# Finding a convergence limit from truncation errors

## Exercise

Each ion in a model crystal has two equally degenerate levels separated by a gap $\Delta$. Their heat capacity $C$ is expanded in powers of $1/T$, and the series is cut off at $T^{-N}$. Only even powers occur, with alternating signs. For large $m$, the term in $T^{-m}$ has a magnitude proportional to

$$(m-1)\,q^m,\qquad q=\frac{T_c}{T},$$

where $T_c$ is the temperature below which the series diverges.

1. Use the errors of the yellow and light blue curves at the peak of $C$ to determine $T_c$ and $\Delta/k$. Keep the dotted line for checking the result.
2. Over what temperature range does the series converge although raising $N$ from 16 to 32 makes the result worse? Find the range from your model, then test it on the curves.

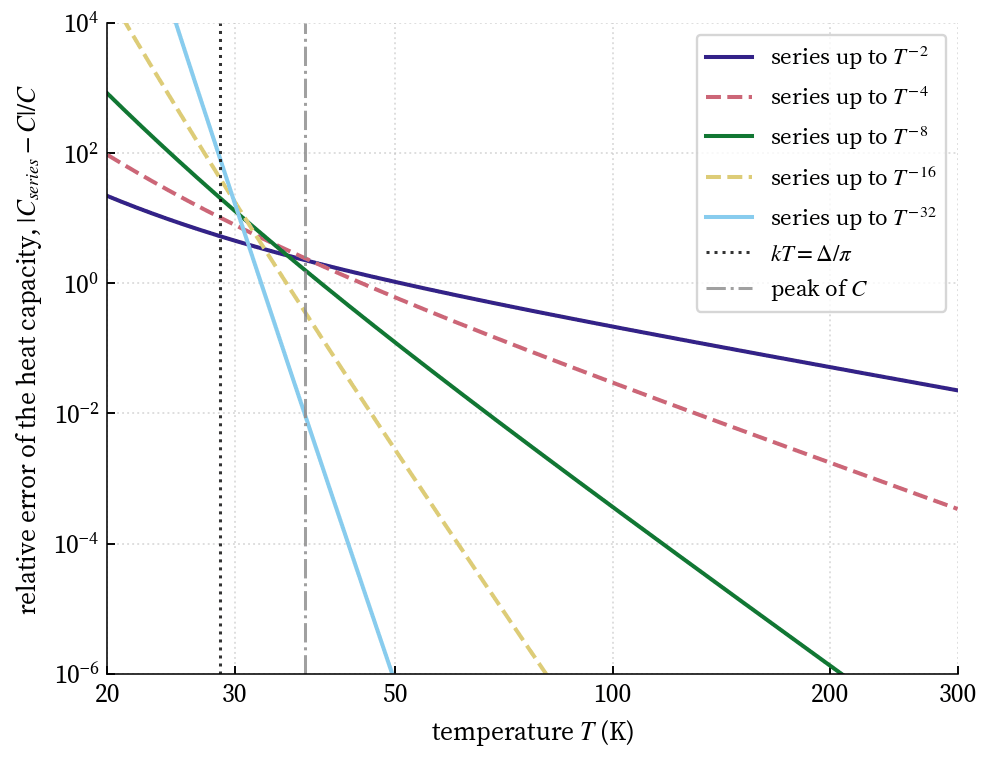

## Solution

**1. The limit.** The first omitted term has $m=N+2$, so its magnitude is proportional to $(N+1)q^{N+2}$. Later terms reduce the remainder by a factor close to $1/(1+q^2)$, nearly the same for both cutoffs. This factor and the exact $C$ cancel in the ratio of errors:

$$\frac{\varepsilon_{32}}{\varepsilon_{16}}\approx\frac{33}{17}\,q^{16}.$$

On the dash-dotted line, near 37.5 K, the yellow curve reads about 0.4 and the light blue one about 0.01. Hence

$$q\approx\left(0.025\times\frac{17}{33}\right)^{1/16}\approx0.762,$$

and $T_c\approx0.762\times37.5\ \text{K}\approx28.6$ K, in agreement with the dotted line. The sixteenth root makes the method forgiving: a 20% misreading of the error ratio shifts $T_c$ by only about 1%.

The heat capacity is smooth at this real temperature. The obstruction lies in the complex plane, where the partition function, proportional to $1+e^{-\Delta/kT}$, vanishes at $\Delta/kT=\pm i\pi$. Therefore $kT_c=\Delta/\pi$, and $\Delta/k\approx\pi\times28.6\ \text{K}\approx90$ K.

**2. Convergent, but worse.** The two errors are equal when $(33/17)q^{16}=1$, which gives

$$\frac{T}{T_c}=\left(\frac{33}{17}\right)^{1/16}\approx1.04.$$

The range thus extends from $T_c$ to about 4% above it. On the figure, it is the narrow strip between the dotted line and the point where yellow and light blue cross. Inside it, the growing prefactor $N+1$ still outweighs the decay of $q^{N+2}$ between these two cutoffs. The height of the crossing shows that neither sum is usable there.

For a doubling from $N$ to $2N$, the same argument puts the crossing near $2^{1/N}T_c$ when $N$ is large. The strip therefore closes as the order rises. Raising $N$ moves the useful range towards $T_c$, but never past it.